# Moment sum rules of high-resolution spectra

Dear colleague,

In the spectrum of like spins 1/2 with scalar couplings, the first three moments are those of the chemical shifts alone, and the fourth contains the couplings through a single sum of squares. I build this result for you in a chain of problems, the last of which applies it to the AB quartet of a model of 2,3-dibromothiophene. My premises are these four.

**Spins.** The molecule carries $N$ spins 1/2 with the same gyromagnetic ratio, which is what I mean by like spins. Their operators $\mathbf I_i$ are dimensionless, with $I_i^\pm=I_{ix}\pm\mathrm i I_{iy}$, $[I_{iz},I_i^\pm]=\pm I_i^\pm$ and $[I_i^+,I_i^-]=2I_{iz}$. Operators of different spins commute. The total spin is $\mathbf F=\sum_i\mathbf I_i$, and $F^\pm=\sum_i I_i^\pm$.

**Hamiltonian.** I divide energies by Planck's constant $h$, so that they are in hertz, and I orient the $z$ axis so that the Zeeman term is positive. The Hamiltonian is independent of time and equals $\nu_0F_z+H$, where

$$H=H_Z+H_J,\qquad H_Z=\sum_i\nu_iI_{iz},\qquad H_J=\sum_{i<j}J_{ij}\,\mathbf I_i\cdot\mathbf I_j. \tag{1}$$

Here $\nu_0$ is your reference frequency, $\nu_i$ is the chemical shift of spin $i$ as an offset from it, and the $J_{ij}$ are real, isotropic coupling constants. I place no condition on the ratio of the couplings to the shift differences.

**Preparation and detection.** I take the equilibrium density operator at temperature $T$ to first order in $h\nu_0/k_BT$, with $H$ left out of the Boltzmann factor. Its traceless part is then proportional to $F_z$. An ideal $\pi/2$ pulse, the same for all spins, turns this part into $F_x$, and your receiver records the expectation value of $F^+$.

**Lines.** Relaxation is left out, so the spectrum is a set of sharp lines. Problem 5 gives them a width through a further premise.

## Problem 1. The moments as traces

*Find the frequencies and weights of the lines. Then write the moments of the spectrum in a form that requires no eigenstates.*

**Solution.** Each product $\mathbf I_i\cdot\mathbf I_j$ is unchanged by a common rotation of all spins, so it commutes with $F_z$, as does $H_Z$. Hence $H$ and $F_z$ have common eigenstates $|n\rangle$, with $H|n\rangle=E_n|n\rangle$. Since $F^+$ raises the eigenvalue of $F_z$ by one, the term $\nu_0F_z$ multiplies the whole signal by $e^{2\pi\mathrm i\nu_0t}$. I remove this factor by measuring all frequencies from $\nu_0$, which leaves

$$s(t)\propto\operatorname{Tr}\left(e^{-2\pi\mathrm iHt}F_x\,e^{2\pi\mathrm iHt}F^+\right).$$

Now insert $F_x=(F^++F^-)/2$. The term with two factors $F^+$ raises $F_z$ by two, has no diagonal elements and drops out of the trace. Evaluating the other term in the eigenbasis and normalising to $s(0)=1$ gives

$$s(t)=\sum_{m,n}w_{mn}\,e^{2\pi\mathrm if_{mn}t},\qquad f_{mn}=E_m-E_n,\qquad w_{mn}=\frac{|\langle m|F^+|n\rangle|^2}{\operatorname{Tr}(F^-F^+)}. \tag{2}$$

Your spectrum therefore has lines at the frequencies $f_{mn}$, with weights $w_{mn}$ that are non-negative and add up to one. I define its $k$th moment as

$$M_k=\sum_{m,n}w_{mn}\,f_{mn}^{\,k}. \tag{3}$$

To remove the eigenstates, I introduce the commutator with $H$ as a linear map $L$ on operators, together with a scalar product of operators:

$$LA=[H,A],\qquad (A|B)=\frac{\operatorname{Tr}(A^\dagger B)}{\operatorname{Tr}(F^-F^+)}.$$

In the eigenbasis, $\langle m|LA|n\rangle=f_{mn}\langle m|A|n\rangle$, so each application of $L$ multiplies a matrix element by its line frequency. Also, $\operatorname{Tr}(A^\dagger B)=\sum_{m,n}\langle m|A|n\rangle^*\langle m|B|n\rangle$. Because the $f_{mn}$ are real, you may share the powers of the frequency between the two sides of the scalar product as you like. For non-negative integers $q$ and $r$,

$$M_{q+r}=(L^qF^+|L^rF^+). \tag{4}$$

A trace is independent of the basis, so you can evaluate (4) with product states of the individual spins. With $q,r\le2$, the two operators $LF^+$ and $L^2F^+$ supply every moment up to the fourth.

## Problem 2. Two commutators

*Show that $[H_J,F^+]=0$, and calculate $LF^+$ and $L^2F^+$.*

**Solution.** I define the weighted raising operators

$$G_k=\sum_i\nu_i^k\,I_i^+,\qquad G_0=F^+.$$

From $[I_{iz},I_i^+]=I_i^+$ it follows that the Zeeman part raises the index by one:

$$[H_Z,G_k]=G_{k+1}. \tag{5}$$

For the coupling part, write

$$\mathbf I_i\cdot\mathbf I_j=I_{iz}I_{jz}+\tfrac12\left(I_i^+I_j^-+I_i^-I_j^+\right)$$

and commute each term with $I_i^+$. The first term gives $I_i^+I_{jz}$ and the second gives zero. The third gives $-I_{iz}I_j^+$, because $[I_i^-,I_i^+]=-2I_{iz}$. Thus

$$[\mathbf I_i\cdot\mathbf I_j,\,I_i^+]=I_i^+I_{jz}-I_{iz}I_j^+\equiv K_{ij}.$$

Exchanging the labels leaves $\mathbf I_i\cdot\mathbf I_j$ unchanged and reverses the sign of $K_{ij}$, so the commutator with $I_j^+$ is $-K_{ij}$. The raising operator of any third spin commutes with $\mathbf I_i\cdot\mathbf I_j$. Adding the contributions of all pairs, you obtain

$$[H_J,G_k]=\sum_{i<j}J_{ij}\left(\nu_i^k-\nu_j^k\right)K_{ij}. \tag{6}$$

For $k=0$ the two contributions of each pair cancel, which proves $[H_J,F^+]=0$. This step uses both the isotropy of the coupling and the equal coefficients with which like spins enter $F^+$. The first application of $L$ is therefore blind to the couplings. The second acts on $G_1$, in which the spins have the different coefficients $\nu_i$, and (5) and (6) give

$$LF^+=G_1,\qquad L^2F^+=G_2+Y,\qquad Y=\sum_{i<j}J_{ij}(\nu_i-\nu_j)\,K_{ij}. \tag{7}$$

## Problem 3. The first three moments

*Calculate $(G_q|G_r)$ and $(G_q|K_{ij})$, and deduce $M_1$, $M_2$ and $M_3$.*

**Solution.** The trace of a product of operators of different spins is the product of the one-spin traces, which I write as $\operatorname{tr}$. For a spin 1/2,

$$\operatorname{tr}1=2,\qquad\operatorname{tr}(I^-I^+)=1,\qquad\operatorname{tr}I_z^2=\tfrac12,$$

$$\operatorname{tr}I_z=\operatorname{tr}I^\pm=\operatorname{tr}(I_zI^\pm)=0.$$

It follows that $\operatorname{Tr}(I_i^-I_j^+)$ vanishes for $i\ne j$. For $i=j$ it equals $2^{N-1}$, since each of the other $N-1$ spins contributes a factor 2. The normalising trace is then

$$\operatorname{Tr}(F^-F^+)=N\,2^{N-1},$$

so the total intensity depends on neither shifts nor couplings. The same traces give

$$(G_q|G_r)=\frac1N\sum_i\nu_i^{\,q+r}. \tag{8}$$

The product $(G_q|K_{ij})$ consists of traces of the form $\operatorname{Tr}(I_l^-I_i^+I_{jz})$ with $i\ne j$. Look at the factor that belongs to spin $j$. It is $\operatorname{tr}I_z$ if $l\ne j$ and $\operatorname{tr}(I^-I_z)$ if $l=j$, and both vanish. Hence

$$(G_q|K_{ij})=0,\qquad(G_q|Y)=0. \tag{9}$$

Now put (7) into (4). You find $M_1=(G_0|G_1)$, $M_2=(G_1|G_1)$ and $M_3=(G_1|G_2+Y)$. The first two contain no coupling constant, and the coupling term of the third vanishes by (9). With (8),

$$\boxed{M_k=\frac1N\sum_i\nu_i^k,\qquad k=1,2,3.} \tag{10}$$

Whatever the couplings do to the individual lines, these three moments keep the values they have for $N$ uncoupled spins.

## Problem 4. The fourth moment

*Calculate $M_4$. Then refer all four moments to the centre of the spectrum and draw the consequences.*

**Solution.** By (4), (7) and (9),

$$M_4=(G_2+Y|G_2+Y)=(G_2|G_2)+(Y|Y).$$

To find $(Y|Y)$, write $K_{ij}=P_{ij}-P_{ji}$ with $P_{ij}=I_i^+I_{jz}$ for $i\ne j$, and consider

$$\operatorname{Tr}(P_{ij}^\dagger P_{lm})=\operatorname{Tr}(I_{jz}I_i^-I_l^+I_{mz}).$$

If $l\ne i$, spin $i$ carries $I^-$ alone or multiplied by $I_z$, and its trace is zero. If $l=i$ but $m\ne j$, spin $j$ carries a lone $I_z$, and the trace is zero again. In the remaining case, $l=i$ and $m=j$, spin $i$ contributes 1, spin $j$ contributes 1/2 and the other spins contribute $2^{N-2}$, which makes $2^{N-3}$. Dividing by $N\,2^{N-1}$ shows that the $P_{ij}$ are mutually orthogonal, with $(P_{ij}|P_{ij})=1/(4N)$.

Each $K_{ij}$ contains two of these operators, and different pairs of spins have none in common. The $K_{ij}$ of different pairs are therefore orthogonal, and

$$(K_{ij}|K_{ij})=\frac1{2N}.$$

All cross terms in $(Y|Y)$ vanish, and you arrive at

$$\boxed{M_4=\frac1N\left[\sum_i\nu_i^4+\frac12\sum_{i<j}J_{ij}^2\,(\nu_i-\nu_j)^2\right].} \tag{11}$$

A change of the reference frequency displaces all shifts and all lines by the same amount, and the derivation holds for any such choice. I choose the centre of gravity $M_1$ as the origin, write $x_i=\nu_i-M_1$, and call the moments about this origin $\mu_k$. Then $\mu_1=0$ and

$$\mu_2=\frac1N\sum_ix_i^2,\qquad\mu_3=\frac1N\sum_ix_i^3,$$

$$\mu_4=\frac1N\sum_ix_i^4+\frac1{2N}\sum_{i<j}J_{ij}^2(x_i-x_j)^2. \tag{12}$$

I call the two parts of $\mu_4$ the shift term and the coupling term. You can read four consequences from these formulas.

1. The coupling term is a sum of squares. The couplings cannot lower the fourth moment, and their signs do not enter it.
2. A coupling between two spins of equal shift drops out of the first four moments. If all shifts are equal, then $\mu_2=0$. Since no weight is negative, the whole intensity then lies in one line, whatever the couplings are.
3. A line at a distance of at least $d$ from the centre contributes at least $d^2$ times its weight to $\mu_2$. All such lines together thus have a weight of at most $\mu_2/d^2$, a bound that is independent of the couplings.
4. Suppose that the $x_i$ are proportional to the magnetic field $B$ and the $J_{ij}$ are independent of it. The shift term then grows as $B^4$ and the coupling term as $B^2$, so their ratio falls as $B^{-2}$.

## Problem 5. Lines with a width

*Suppose that every line has the same even shape $g(u)$ of unit area, where $u$ is the distance from the centre of that line. How do you obtain the $\mu_k$ from such a spectrum? Treat a Gaussian and a Lorentzian shape.*

**Solution.** Let $g$ have a finite second moment $\sigma^2$ and a finite fourth moment $g_4$. A line at $f$, measured from the centre of the spectrum, contributes its weight times $\int(f+u)^kg(u)\,du$ to the $k$th moment. Expand the power by the binomial theorem. The odd powers of $u$ integrate to zero, and summing over the lines gives the moments $\tilde\mu_k$ of the broadened spectrum:

$$\tilde\mu_1=0,\qquad\tilde\mu_2=\mu_2+\sigma^2,\qquad\tilde\mu_3=\mu_3,\qquad\tilde\mu_4=\mu_4+6\sigma^2\mu_2+g_4.$$

For a Gaussian of standard deviation $\sigma$ you have $g_4=3\sigma^4$. Solving for the moments of the sharp lines gives

$$\mu_2=\tilde\mu_2-\sigma^2,\qquad\mu_4=\tilde\mu_4-6\sigma^2\tilde\mu_2+3\sigma^4. \tag{13}$$

A Lorentzian of half width $\Gamma$ at half height, $g(u)=(\Gamma/\pi)/(u^2+\Gamma^2)$, has no finite second moment. Within a window of half width $W$,

$$\int_{-W}^{W}u^2g(u)\,du=\frac{2\Gamma}{\pi}\left(W-\Gamma\arctan\frac W\Gamma\right),$$

and this grows without bound as you widen the window. For Lorentzian lines you should therefore form the sum (3) from the line centres and the normalised line areas, which are the $f_{mn}$ and $w_{mn}$ of the sharp spectrum.

## Problem 6. The AB quartet

*Take two spins with shifts $\nu_1=\Delta/2$ and $\nu_2=-\Delta/2$ and coupling $J$, where $\Delta>0$ and $J>0$. Find their four lines, the AB quartet, by diagonalisation. Check the sum rules, and express $\Delta$ and $J$ through the moments.*

**Solution.** Let $\alpha$ and $\beta$ denote the one-spin states with $I_z=+1/2$ and $-1/2$. The states $|\alpha\alpha\rangle$ and $|\beta\beta\rangle$ are eigenstates of $H$, both with energy $J/4$. In the basis $|\alpha\beta\rangle$, $|\beta\alpha\rangle$, the remaining block is

$$-\frac J4\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac12\begin{pmatrix}\Delta&J\\J&-\Delta\end{pmatrix}.$$

I put $D=\sqrt{\Delta^2+J^2}$ and define an angle $\theta$ by $\cos2\theta=\Delta/D$ and $\sin2\theta=J/D$. The eigenvalues of the block are $E_\pm=-J/4\pm D/2$, and its eigenstates are

$$|+\rangle=\cos\theta\,|\alpha\beta\rangle+\sin\theta\,|\beta\alpha\rangle,\qquad|-\rangle=-\sin\theta\,|\alpha\beta\rangle+\cos\theta\,|\beta\alpha\rangle.$$

The operator $F^+$ takes $|\beta\beta\rangle$ to $|\alpha\beta\rangle+|\beta\alpha\rangle$, and it takes each of these two states to $|\alpha\alpha\rangle$. Both transitions that involve $|\pm\rangle$ thus have the matrix element $\cos\theta\pm\sin\theta$, whose square is $1\pm J/D$. With $\operatorname{Tr}(F^-F^+)=4$, equation (2) gives the following lines.

| Transition | Frequency | Weight |
|---|---|---|
| $(-)\to\alpha\alpha$ | $(D+J)/2$ | $(1-J/D)/4$ |
| $\beta\beta\to(+)$ | $(D-J)/2$ | $(1+J/D)/4$ |
| $(+)\to\alpha\alpha$ | $-(D-J)/2$ | $(1+J/D)/4$ |
| $\beta\beta\to(-)$ | $-(D+J)/2$ | $(1-J/D)/4$ |

Replacing $J$ by $-J$ permutes the pairs of frequency and weight, so the choice $J>0$ loses no spectrum. Call the distances of the outer and inner lines from the centre $a=(D+J)/2$ and $b=(D-J)/2$. They satisfy

$$a+b=D,\qquad a-b=J,\qquad ab=\Delta^2/4.$$

The two outer lines together have the weight $b/D$, and the two inner lines have $a/D$. The spectrum is symmetric, so its odd moments vanish, as (10) requires for shifts of $\pm\Delta/2$. The even moments are

$$\mu_2=\frac{ba^2+ab^2}{a+b}=ab=\frac{\Delta^2}{4}, \tag{14}$$

$$\mu_4=\frac{ba^4+ab^4}{a+b}=ab\left[ab+(a-b)^2\right]=\frac{\Delta^4}{16}+\frac{J^2\Delta^2}{4}. \tag{15}$$

In (15) I used $a^3+b^3=(a+b)(a^2-ab+b^2)$. For comparison, the sum rules with $N=2$ give $\mu_2=\frac12(2\Delta^2/4)$ and $\mu_4=\frac12(2\Delta^4/16+J^2\Delta^2/2)$, which are the same expressions.

Equation (15) can be written as $\mu_4=\mu_2^2+J^2\mu_2$. You can therefore recover both parameters from the moments:

$$\Delta=2\sqrt{\mu_2},\qquad|J|=\sqrt{\frac{\mu_4-\mu_2^2}{\mu_2}}. \tag{16}$$

The first term in the numerator of (14) shows that the outer lines supply the fraction $a/D$ of $\mu_2$. Since $a>b$, they carry more than half of the second moment although they have less than half of the intensity.

## Problem 7. What the weights decide

*Keep the lines at $\pm a$ and $\pm b$, and give the outer pair the total weight $p$ and the inner pair $1-p$, with $0<p<1$. Show that the rule for the second moment fixes $p$. Then find what (16) returns if your value of $p$ is in error by $\varepsilon$.*

**Solution.** I mark quantities formed with these trial weights by a prime. Since $a^2-b^2=DJ$,

$$\mu_2'=pa^2+(1-p)b^2=b^2+pDJ.$$

The sum rule demands $\mu_2'=ab$, and $ab-b^2=bJ$, so $p=b/D$. Given the line positions and the symmetry of the quartet, the second moment thus forces the ratio of inner to outer intensity to be $a/b$.

Now let $p=b/D+\varepsilon$, so that $\mu_2'=ab+\varepsilon DJ$. Each of the four line frequencies obeys $(f^2-a^2)(f^2-b^2)=0$. Averaging this equation with the trial weights gives

$$\mu_4'=(a^2+b^2)\mu_2'-a^2b^2.$$

The coupling that you would deduce from (16) then satisfies

$$J'^2=a^2+b^2-\mu_2'-\frac{a^2b^2}{\mu_2'}=(a-b)^2-\frac{(\mu_2'-ab)^2}{\mu_2'}.$$

With $\Delta'^2=4\mu_2'$, the two deduced parameters are given by

$$\Delta'^2=\Delta^2+4\varepsilon DJ,\qquad J'^2=J^2\left(1-\frac{4\varepsilon^2D^2}{\Delta'^2}\right). \tag{17}$$

An error of this kind enters the shift difference in first order. It enters the coupling in second order and lowers it for either sign of $\varepsilon$.

Giving all four lines the same weight corresponds to $\varepsilon=1/2-b/D=J/(2D)$. The second moment then comes out too large by $J^2/2$, whatever the value of $\Delta$. The inequality of the true weights removes this excess at every field.

The second moment of the quartet is plotted against $J$ for a fixed shift difference $\Delta$ of 18 Hz, the lower-field value of Problem 8. As the coupling grows, you see the part from the outer lines rise by exactly as much as the part from the inner lines falls, so that their sum stays at $\Delta^2/4$, or 81 Hz². With equal weights, the same line positions give a moment that climbs above this value by $J^2/2$.

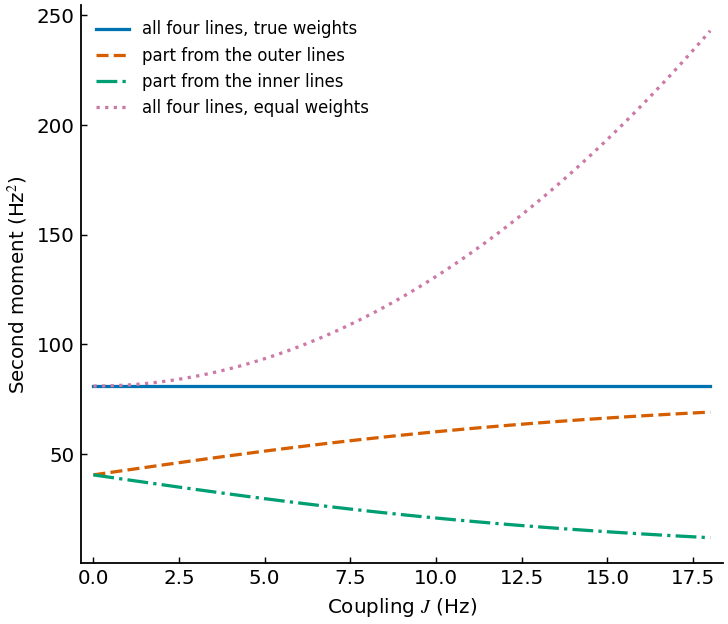

## Problem 8. The ring protons of 2,3-dibromothiophene

*Model the protons at ring positions 4 and 5 as two like spins that obey (1), with all other nuclei left out. Assume a relative shift difference of 0.3 ppm and a coupling of 6 Hz, both independent of the field. These are assumed round parameters, so all the numbers below belong to the model.*

*(a) Find the quartet at proton frequencies of 60 MHz and 300 MHz.*

*(b) Form its moments from the lines, compare them with the sum rules, and recover the parameters.*

*(c) At the lower frequency, find the effect of an assumed error of 0.02 in the total weight of the outer lines.*

*(d) At the lower frequency, find the effect of Gaussian lines with an assumed standard deviation of 0.5 Hz.*

**Solution.** (a) The shift difference $\Delta$ is the relative shift difference times the proton frequency. The formulas of Problem 6 then give these positions and weights.

| Quantity | 60 MHz | 300 MHz |
|---|---|---|
| $\Delta$ (Hz) | 18.00 | 90.00 |
| $D$ (Hz) | 18.97 | 90.20 |
| Outer lines, $a$ (Hz) | 12.49 | 48.10 |
| Inner lines, $b$ (Hz) | 6.49 | 42.10 |
| Weight of each outer line | 0.1709 | 0.2334 |
| Weight of each inner line | 0.3291 | 0.2666 |
| Intensity ratio $a/b$ | 1.92 | 1.14 |

(b) By (10), the centre of the quartet lies at the mean of the two shifts, and $\mu_3=0$. For the even moments I list the sums (3) over the four lines next to the terms of the sum rules, which need no diagonalisation.

| Quantity | 60 MHz | 300 MHz |
|---|---|---|
| $\mu_2$ from the lines (Hz²) | 81.00 | 2025 |
| Sum rule $\Delta^2/4$ (Hz²) | 81.00 | 2025 |
| $\mu_4$ from the lines (Hz⁴) | 9477 | 4.174 × 10⁶ |
| Shift term $\Delta^4/16$ (Hz⁴) | 6561 | 4.101 × 10⁶ |
| Coupling term $J^2\Delta^2/4$ (Hz⁴) | 2916 | 7.290 × 10⁴ |
| Sum of the two terms (Hz⁴) | 9477 | 4.174 × 10⁶ |

The ratio of the coupling term to the shift term is $4J^2/\Delta^2$. It falls from 0.444 at the lower field to 0.0178 at the higher one, following the $B^{-2}$ law of Problem 4. Putting the moments of the lines into (16) returns shift differences of 18.00 Hz and 90.00 Hz, and a coupling of magnitude 6.00 Hz at both fields.

(c) With $\varepsilon$ equal to 0.02, equation (17) gives a shift difference of 18.251 Hz and a coupling of 5.995 Hz. The shift difference is too large by 1.4 per cent, while the coupling is too small by the lesser amount of 0.086 per cent. If you gave all four lines equal weights, the second moment would be too large by 18 Hz², and you would deduce a shift difference of 19.90 Hz.

(d) By Problem 5, the broadened quartet has a second moment of 81.25 Hz² and a fourth moment of 9599 Hz⁴. If you put these into (16) without correction, the relation $\mu_4=\mu_2^2+J^2\mu_2$ shows that you obtain an apparent coupling $\tilde J$ with

$$\tilde J^2=\frac{\tilde\mu_4-\tilde\mu_2^2}{\tilde\mu_2}=\frac{(J^2+4\sigma^2)\mu_2+2\sigma^4}{\mu_2+\sigma^2}.$$

This amounts to 6.074 Hz, which is larger than the coupling of the model. If you first apply (13), the moments return to 81.00 Hz² and 9477 Hz⁴. The second moment then gives you the shift difference of 18.00 Hz without any knowledge of the coupling, and the excess of the fourth moment over the square of the second gives you the magnitude of the coupling, 6.00 Hz.